# Appendix: Band-edge hole masses of a wurtzite nitride from the A parameters

## Problem

Holes in wurtzite InN are represented by a six-state model of the valence band. Its parameters are assumed values, so the results are those of the model. The $c$ axis is the $z$ axis, and $\parallel$ and $\perp$ mean along and across it.

| Quantity | Assumed value |
|---|---|
| Crystal-field energy $\Delta_1$ | 20 meV |
| Spin-orbit energy $\Delta_2$ (along $c$) | 4 meV |
| Spin-orbit energy $\Delta_3$ (across $c$) | 4 meV |
| $A_1$ | −8.2 |
| $A_2$ | −0.7 |
| $A_3$ | 7.6 |
| $A_4$ | −5.2 |
| $A_5$ | −5.1 |
| $A_6$ | −6.0 |
| $A_7$ (term linear in $k$) | 0 |

The parameters $A_1$ to $A_6$ are dimensionless and multiply $\hbar^2/2m_0$, where $m_0$ is the free-electron mass.

(a) Find the three band-edge energies and the orbital composition of the two $\Gamma_7$ edges.

(b) Derive the hole masses along and across the $c$ axis, and evaluate them for all three bands.

(c) Find the density-of-states mass of each band edge.

(d) For the upper $\Gamma_7$ band, compare the parabolic hole energy at $k_\parallel$ = 0.1 nm⁻¹, $k_\perp=0$, with the energy that the model gives there.

(e) Check the masses by diagonalising the full six-row matrix at a wave number of 0.002 nm⁻¹.

## Solution

### Hamiltonian and conventions

The orbital states $|1\rangle$, $|0\rangle$, $|{-1}\rangle$ are eigenstates of $J_z$, the $z$ component of a dimensionless angular momentum one. The state $|0\rangle$ is the $p_z$-like orbital. Arrows denote the spin along $z$. The ladder operators are normalised as

$$J_\pm=\frac{J_x\pm iJ_y}{\sqrt2},\qquad \sigma_\pm=\frac{\sigma_x\pm i\sigma_y}{2},$$

so that $J_+|0\rangle=|1\rangle$, $J_+|{-1}\rangle=|0\rangle$ and $\sigma_+|{\downarrow}\rangle=|{\uparrow}\rangle$. With $k_\pm=k_x\pm ik_y$ and the two energies

$$\kappa_\parallel=\frac{\hbar^2k_\parallel^2}{2m_0},\qquad \kappa_\perp=\frac{\hbar^2k_\perp^2}{2m_0},$$

the Rashba–Sheka–Pikus Hamiltonian with $A_7=0$ is $H=H_0+V$, where

$$H_0=\Delta_1J_z^2+\Delta_2J_z\sigma_z+\sqrt2\,\Delta_3\,(J_+\sigma_-+J_-\sigma_+)$$

and

$$V=A_1\kappa_\parallel+A_2\kappa_\perp+(A_3\kappa_\parallel+A_4\kappa_\perp)J_z^2+V_5+V_6,$$

$$V_5=\frac{\hbar^2}{2m_0}A_5\,(J_+^2k_-^2+J_-^2k_+^2),$$

$$V_6=\frac{\hbar^2}{2m_0}A_6k_z\left[(J_zJ_++J_+J_z)k_-+(J_zJ_-+J_-J_z)k_+\right].$$

The eigenvalues are electron energies. Their zero is the energy of the $|0\rangle$ orbital at $k=0$ before spin-orbit coupling, because $H_0$ has no diagonal element in that state. A hole energy is counted downward from its band edge, and a hole mass is positive where the electron energy falls with $k$:

$$E_n(\mathbf k)=E_n-\frac{\hbar^2k_\parallel^2}{2m_{n\parallel}}-\frac{\hbar^2k_\perp^2}{2m_{n\perp}}+O(k^4).$$

### (a) Band edges and their composition

At $k=0$ the states $|1{\uparrow}\rangle$ and $|{-1}{\downarrow}\rangle$ are not coupled to any other state. They form the $\Gamma_9$ edge, with energy

$$E_1=\Delta_1+\Delta_2.$$

The term with $\Delta_3$ couples $|1{\downarrow}\rangle$ to $|0{\uparrow}\rangle$, and $|{-1}{\uparrow}\rangle$ to $|0{\downarrow}\rangle$. Both pairs have the same matrix,

$$\begin{pmatrix}\Delta_1-\Delta_2&\sqrt2\,\Delta_3\\ \sqrt2\,\Delta_3&0\end{pmatrix},$$

with the eigenvalues

$$E_{2,3}=\frac{\Delta_1-\Delta_2}{2}\pm\sqrt{\left(\frac{\Delta_1-\Delta_2}{2}\right)^2+2\Delta_3^2}.$$

The upper sign belongs to $E_2$. These are the two $\Gamma_7$ edges, each twofold.

Let $(a,b)$ be the real, normalised eigenvector at $E_2$, with $a$ the amplitude of the orbital $|{\pm1}\rangle$ and $b$ that of $|0\rangle$. The second row of the eigenvalue equation reads $\sqrt2\,\Delta_3a=E_2b$. For $\Delta_3\neq0$ it follows that

$$w\equiv a^2=\frac{E_2^2}{E_2^2+2\Delta_3^2}.$$

The determinant of the matrix gives $E_2E_3=-2\Delta_3^2$. Substituting this and cancelling one factor $E_2$ gives

$$w=\frac{E_2}{E_2-E_3}.$$

The same steps for the other eigenvector give $w'=E_3/(E_3-E_2)=1-w$. Thus $w$ is the weight of the $|{\pm1}\rangle$ orbitals in the state at $E_2$, and its partner at $E_3$ has the remaining weight.

For the given data the half difference $(\Delta_1-\Delta_2)/2$ is 8 meV and the square root is 9.80 meV. Hence

- $E_1$ = 20 meV + 4 meV = 24 meV,
- $E_2$ = 8 meV + 9.80 meV = 17.8 meV,
- $E_3$ = 8 meV − 9.80 meV = −1.80 meV.

The weights are $w$ = (17.8 meV)/(19.6 meV) = 0.908 and $w'$ = 0.0918. The $\Gamma_9$ edge is the highest, and the upper $\Gamma_7$ edge lies 6.20 meV below it.

**The origin of energy.** The denominator of $w$ is a difference of energies, but the numerator is not. If the energies are counted from another origin, in which the uncoupled $|0\rangle$ orbital has the energy $E_0$, the weight becomes

$$w=\frac{E_2-E_0}{E_2-E_3}.$$

Counting from the $\Gamma_9$ edge and leaving out $E_0$ would give $(E_2-E_1)/(E_2-E_3)$ = −0.316. This is negative and cannot be a weight. With the correct value $E_0=-(\Delta_1+\Delta_2)$ on that scale, the numerator is again 17.8 meV.

### (b) The masses

All elements of $V$ are of second order in $k$. The three edges are separated in energy, so coupling between different edges changes the energies by terms of order $V^2$ divided by a gap, which is of order $k^4$. The $k^2$ terms therefore follow from $V$ within each twofold edge.

**The $\Gamma_9$ edge.** Both states have $J_z^2=1$. They have opposite spins, and $V$ conserves spin, so $V$ does not couple them. The operators in $V_5$ and $V_6$ change $J_z$ and have no diagonal elements. The energy is

$$E_1(\mathbf k)=E_1+(A_1+A_3)\kappa_\parallel+(A_2+A_4)\kappa_\perp+O(k^4).$$

**The $\Gamma_7$ edge at $E_2$.** Its two states are

$$u_+=a|1{\downarrow}\rangle+b|0{\uparrow}\rangle,\qquad u_-=a|{-1}{\uparrow}\rangle+b|0{\downarrow}\rangle.$$

The terms of $V$ act on this pair as follows.

1. The operator $J_z^2$ has the expectation value $a^2=w$ in both states, and it does not couple them.
2. The term $V_5$ turns $|1{\downarrow}\rangle$ into $|{-1}{\downarrow}\rangle$, and $|{-1}{\uparrow}\rangle$ into $|1{\uparrow}\rangle$. Neither result is contained in $u_+$ or $u_-$, so $V_5$ contributes nothing.
3. The term $V_6$ has no diagonal elements, because the two components of each state have opposite spins. Between $u_+$ and $u_-$ there are two contributions. From the ladder operators,

$$(J_zJ_-+J_-J_z)|1\rangle=|0\rangle,\qquad (J_zJ_-+J_-J_z)|0\rangle=-|{-1}\rangle.$$

The element is therefore

$$\langle u_-|V_6|u_+\rangle=\frac{\hbar^2}{2m_0}A_6k_zk_+\,(ab-ab)=0.$$

What remains is the same energy for both states:

$$E_2(\mathbf k)=E_2+(A_1+wA_3)\kappa_\parallel+(A_2+wA_4)\kappa_\perp+O(k^4).$$

Comparison with the definition of the hole masses gives

$$\frac{m_0}{m_{1\parallel}}=-(A_1+A_3),\qquad \frac{m_0}{m_{1\perp}}=-(A_2+A_4)$$

for $\Gamma_9$, and

$$\frac{m_0}{m_{2\parallel}}=-(A_1+wA_3),\qquad \frac{m_0}{m_{2\perp}}=-(A_2+wA_4),\qquad w=\frac{E_2}{E_2-E_3}$$

for the upper $\Gamma_7$ band. Exchanging $E_2$ and $E_3$ replaces $w$ by $1-w$ and gives the lower $\Gamma_7$ band. The premises are $A_7=0$, three separate edges, and energies counted from the uncoupled $|0\rangle$ orbital. The parameters $A_5$ and $A_6$ do not enter these masses.

**Evaluation along $c$.** The inverse masses are

- $m_0/m_{1\parallel}$ = −(−8.2 + 7.6) = 0.600,
- $m_0/m_{2\parallel}$ = −(−8.2 + 0.908 × 7.6) = 1.30,
- $m_0/m_{3\parallel}$ = −(−8.2 + 0.0918 × 7.6) = 7.50.

**Evaluation across $c$.** Here

- $m_0/m_{1\perp}$ = −(−0.7) − (−5.2) = 5.90,
- $m_0/m_{2\perp}$ = −(−0.7) − 0.908 × (−5.2) = 5.42,
- $m_0/m_{3\perp}$ = −(−0.7) − 0.0918 × (−5.2) = 1.18.

The masses are the reciprocals, in units of $m_0$:

| Band | Edge energy (meV) | $m_\parallel/m_0$ | $m_\perp/m_0$ |
|---|---|---|---|
| $\Gamma_9$ | 24 | 1.67 | 0.169 |
| Upper $\Gamma_7$ | 17.8 | 0.771 | 0.184 |
| Lower $\Gamma_7$ | −1.80 | 0.133 | 0.850 |

Along $c$ the mass decreases from the highest edge to the lowest. Across $c$ the order is reversed.

**Effect of the orbital mixing.** Subtracting the $\Gamma_9$ result from that of the upper $\Gamma_7$ band gives

$$\frac{m_0}{m_{2\parallel}}-\frac{m_0}{m_{1\parallel}}=(1-w)A_3.$$

The right-hand side is 0.697, which exceeds $m_0/m_{1\parallel}$ = 0.600. The admixture of the $|0\rangle$ orbital, with a weight of 0.0918, thus more than doubles the inverse mass along $c$. The reason is that $A_1$ and $A_3$ nearly cancel in the $\Gamma_9$ band, and the factor $w$ weakens this cancellation.

**Sum over the partners.** Since the two weights add to one,

$$\frac{m_0}{m_{2\parallel}}+\frac{m_0}{m_{3\parallel}}=-(2A_1+A_3).$$

The left-hand side is 1.30 + 7.50 = 8.80, and the right-hand side is 8.80. The mixing moves inverse mass from one $\Gamma_7$ band to the other and leaves their sum unchanged.

### (c) Density-of-states masses

For a hole energy up to $\varepsilon$, the parabolic band fills an ellipsoid in $k$ space with the semi-axes $\sqrt{2m_\parallel\varepsilon}/\hbar$ along $c$ and $\sqrt{2m_\perp\varepsilon}/\hbar$ in the two directions across it. Its volume is

$$\Omega=\frac{4\pi}{3}\,\frac{(2\varepsilon)^{3/2}}{\hbar^3}\,m_\perp\sqrt{m_\parallel}.$$

With $A_7=0$ the Hamiltonian is even in $\mathbf k$, so at each $\mathbf k$ it commutes with time reversal. By Kramers' theorem each band is then twofold at each $\mathbf k$. The number of states per volume is

$$N(\varepsilon)=\frac{2\Omega}{(2\pi)^3}=\frac{1}{3\pi^2}\left(\frac{2m_d\varepsilon}{\hbar^2}\right)^{3/2},\qquad m_d=(m_\perp^2m_\parallel)^{1/3}.$$

The masses from part (b) give

- $\Gamma_9$: $m_d$ = 0.363 $m_0$ = 3.31 × 10⁻³¹ kg,
- upper $\Gamma_7$: $m_d$ = 0.297 $m_0$ = 2.71 × 10⁻³¹ kg,
- lower $\Gamma_7$: $m_d$ = 0.458 $m_0$ = 4.17 × 10⁻³¹ kg.

### (d) Hole energy at a finite wave number

For $k_\perp=0$ the terms $V_5$ and $V_6$ vanish. The matrix of each $\Gamma_7$ pair then keeps its form, with $\Delta_1$ replaced by $\Delta_1+A_3\kappa_\parallel$ and with $A_1\kappa_\parallel$ added to both diagonal elements. Its upper eigenvalue is

$$E_2(k_\parallel)=A_1\kappa_\parallel+S+\sqrt{S^2+2\Delta_3^2},\qquad S=\frac{\Delta_1+A_3\kappa_\parallel-\Delta_2}{2}.$$

Expansion in $\kappa_\parallel$ uses the derivatives

$$\frac{\partial E_2}{\partial\Delta_1}=w,\qquad \frac12\frac{\partial^2E_2}{\partial\Delta_1^2}=\frac{w(1-w)}{E_2-E_3},$$

and gives

$$E_2(k_\parallel)=E_2+(A_1+wA_3)\kappa_\parallel+\frac{w(1-w)A_3^2}{E_2-E_3}\,\kappa_\parallel^2+O(\kappa_\parallel^3).$$

The linear term confirms the mass from part (b). The quadratic term is positive and lowers the hole energy below the parabola.

With $\hbar^2/2m_0$ = 38.1 meV nm², the wave number 0.1 nm⁻¹ gives $\kappa_\parallel$ = 0.381 meV. The results are:

- parabolic hole energy: 1.30 × 0.381 meV = 0.494 meV,
- quadratic correction: −0.0357 meV,
- hole energy from the closed form, $E_2-E_2(k_\parallel)$: 0.463 meV.

At this wave number the parabola lies above the closed-form hole energy by 6.9 % of the latter.

The plot below shows the hole energy of the upper $\Gamma_7$ band against $k_\parallel$ at $k_\perp=0$, with $\Delta_1$ = 20 meV, $\Delta_2$ = 4 meV, $\Delta_3$ = 4 meV, $A_1$ = −8.2 and $A_3$ = 7.6 held fixed. The three curves merge at small $k_\parallel$. Farther out the parabola runs above the closed form, while the parabola with the correction quadratic in $\kappa_\parallel$ falls below it.

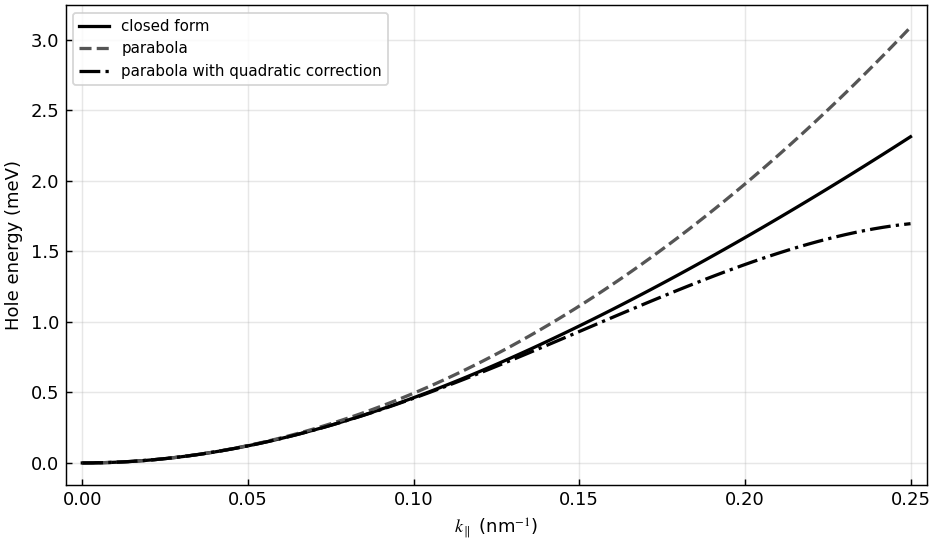

### (e) Check with the six-row matrix

The full matrix $H_0+V$, with $A_5$ and $A_6$ included, is diagonalised for three wave vectors: $k_\parallel=q$ with $k_\perp=0$; $k_\perp=q$ with $k_\parallel=0$; and $k_\parallel=k_\perp=q$. Here $q$ = 0.002 nm⁻¹. Dividing the hole energy by $\hbar^2q^2/2m_0$ gives the following dimensionless numbers.

| Band | $k_\parallel=q$ | $k_\perp=q$ | $k_\parallel=k_\perp=q$ |
|---|---|---|---|
| $\Gamma_9$ | 0.600 | 5.90 | 6.50 |
| Upper $\Gamma_7$ | 1.30 | 5.42 | 6.72 |
| Lower $\Gamma_7$ | 7.50 | 1.18 | 8.68 |

The formulas predict $m_0/m_\parallel$ for the first column, $m_0/m_\perp$ for the second and the sum of the two for the third. All nine entries agree with these predictions to within one part in a thousand. The third column includes the coupling $V_6$, which vanishes in the other two, and so tests its cancellation within the $\Gamma_7$ edges.

## Result

For the assumed parameters, the hole masses along and across $c$ are 1.67 $m_0$ and 0.169 $m_0$ at the $\Gamma_9$ edge, 0.771 $m_0$ and 0.184 $m_0$ at the upper $\Gamma_7$ edge, and 0.133 $m_0$ and 0.850 $m_0$ at the lower $\Gamma_7$ edge.